\section*{Preferential sputtering: the steadiness assumption}

\textbf{Setting and premises.} A Ni--Fe film of thickness 20 nm is milled by Ar$^+$. A = Ni, B = Fe.
\begin{itemize}
\item The film is uniform, with Ni atomic fraction $b$ ($0<b<1$) and atomic density $n$.
\item Ions mix a surface layer of constant thickness $\ell$. It holds $N=n\ell$ metal atoms per area, with uniform Ni fraction $x(t)$.
\item Each ion ejects $Y_A x$ Ni atoms and $Y_B(1-x)$ Fe atoms, all from this layer. The component yields $Y_A,Y_B>0$ are constants.
\item The layer gains atoms only by advancing into the film: no diffusion across its lower edge, no redeposition, no retained Ar.
\item The ion flux $J$ is constant. At $t=0$ the layer has the film composition, $x(0)=b$.
\end{itemize}

\textbf{Where steadiness enters.} The total yield is $Y(x)=Y_A x+Y_B(1-x)$. Since $N$ is constant, the film supplies $JY$ atoms per area and time, a fraction $b$ of them Ni. The Ni balance of the layer is
\begin{equation}
N\frac{dx}{dt}=J\left[\,bY(x)-Y_A x\,\right].
\end{equation}
Steadiness sets the left side to zero. Then $Y_A x=bY$, hence $Y_B(1-x)=(1-b)Y$: the ejected flux has the film composition. Dividing the two relations gives the steady surface ratio
\begin{equation}
r_\infty=\frac{x_\infty}{1-x_\infty}=\frac{b}{1-b}\,\frac{Y_B}{Y_A}.
\end{equation}

\textbf{Dropping it.} Keep the storage term $N\,dx/dt$. Inserting $Y(x)$ makes the balance linear in $x$:
\begin{equation}
N\frac{dx}{dt}=J\left(bY_B-Kx\right),\qquad K=(1-b)Y_A+bY_B .
\end{equation}
With $x(0)=b$ the solution is
\begin{equation}
x=x_\infty+(b-x_\infty)\,\varepsilon,\qquad
\varepsilon=e^{-t/\tau},\qquad \tau=\frac{N}{JK},
\end{equation}
where
\begin{equation}
x_\infty=\frac{bY_B}{K},\qquad
b-x_\infty=\frac{b(1-b)(Y_A-Y_B)}{K}.
\end{equation}

Define the relative departure $\delta$ by $x/(1-x)=r_\infty(1+\delta)$. Substitution gives
\begin{equation}
\delta=\frac{a\,\varepsilon}{1-g\,\varepsilon},\qquad
a=\frac{(Y_A-Y_B)K}{Y_AY_B},\qquad
g=\frac{b(Y_A-Y_B)}{Y_A}.
\end{equation}
Expanding in $\varepsilon$, the first correction is
\begin{equation}
\delta_1=\frac{(Y_A-Y_B)K}{Y_AY_B}\,e^{-t/\tau}.
\end{equation}
For $Y_A\neq Y_B$, $\delta_1/\delta=1-g\varepsilon$, so the first correction misses a fraction $g\varepsilon$ of the full departure.

The ejected flux carries the same departure:
\begin{equation}
\frac{Y_A x}{Y_B(1-x)}=\frac{b}{1-b}\,(1+\delta).
\end{equation}
If $Y_A>Y_B$, the early flux is richer in Ni than the film, while the layer loses Ni.

\textbf{Milled depth.} Integrating $JY(x)/n$ over time,
\begin{equation}
z(t)=\frac{J}{n}\frac{Y_AY_B}{K}\,t
+\ell\,\frac{b(1-b)(Y_A-Y_B)^2}{K^2}\left(1-e^{-t/\tau}\right).
\end{equation}
The first term is erosion at the steady rate. The second is the extra depth from the transient.

\textbf{Size in the Ni--Fe film.} Given: $b=0.8$ and an ion current density of 0.5 mA/cm$^2$, carried by singly charged ions. Assumed model parameters: $Y_A=2.0$, $Y_B=1.5$, $\ell=1.5$ nm, $n=90$ nm$^{-3}$. The numbers below are therefore the model's.

\begin{itemize}
\item Ion flux: $J=31.2$ nm$^{-2}$\,s$^{-1}$.
\item Relaxation time: $\tau=2.70$ s.
\item Surface ratio Ni/Fe: 4 at the start, 3 in the steady state.
\end{itemize}

\begin{center}
\begin{tabular}{cccc}
$t$ (s) & $z$ (nm) & $\delta_1$ (\%) & $\delta$ (\%)\\
\hline
2 & 1.31 & 12.7 & 14.1\\
5 & 3.27 & 4.20 & 4.33\\
10 & 6.52 & 0.660 & 0.663
\end{tabular}
\end{center}

To find when the departure has fallen to a chosen value $p$, with $0<p\leq\delta(0)$, solve $\delta=p$ for $\varepsilon$:
\begin{equation}
t_p=\tau\ln\frac{a+gp}{p}.
\end{equation}
For $p=1$\,\%, $t_p=8.90$ s and the milled depth is 5.81 nm, or 29.0\,\% of the film thickness. Here $Y_A>Y_B$, so $\delta$ falls monotonically with time. From $t_p$ until the lower edge of the mixed layer reaches the bottom of the film, the steady ratio therefore holds to within 1\,\% in this model.

The first correction $\delta_1$ is compared with the full departure $\delta$ as a function of time, with $b=0.8$, $Y_A=2.0$, $Y_B=1.5$, $\ell=1.5$ nm, $n=90$ nm$^{-3}$ and an ion current density of 0.5 mA/cm$^2$ held fixed. On the logarithmic scale $\delta_1$ is a straight line; it starts at 26.7 % where $\delta$ starts at 33.3 %, and the two curves then merge. They are already close together when $\delta$ reaches the marked level $p$ at $t_p$.

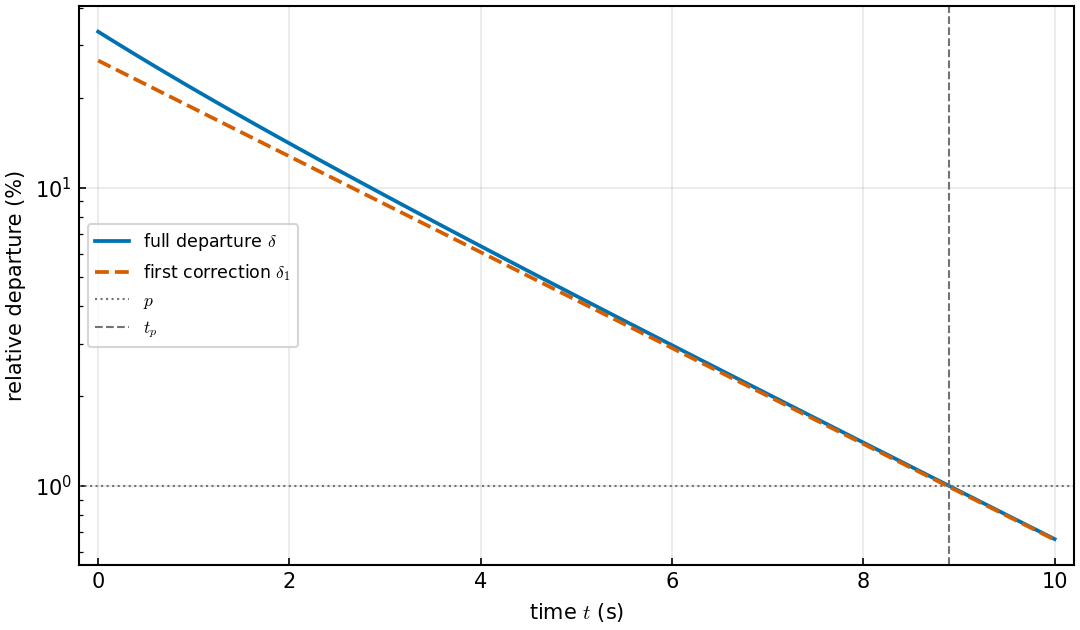

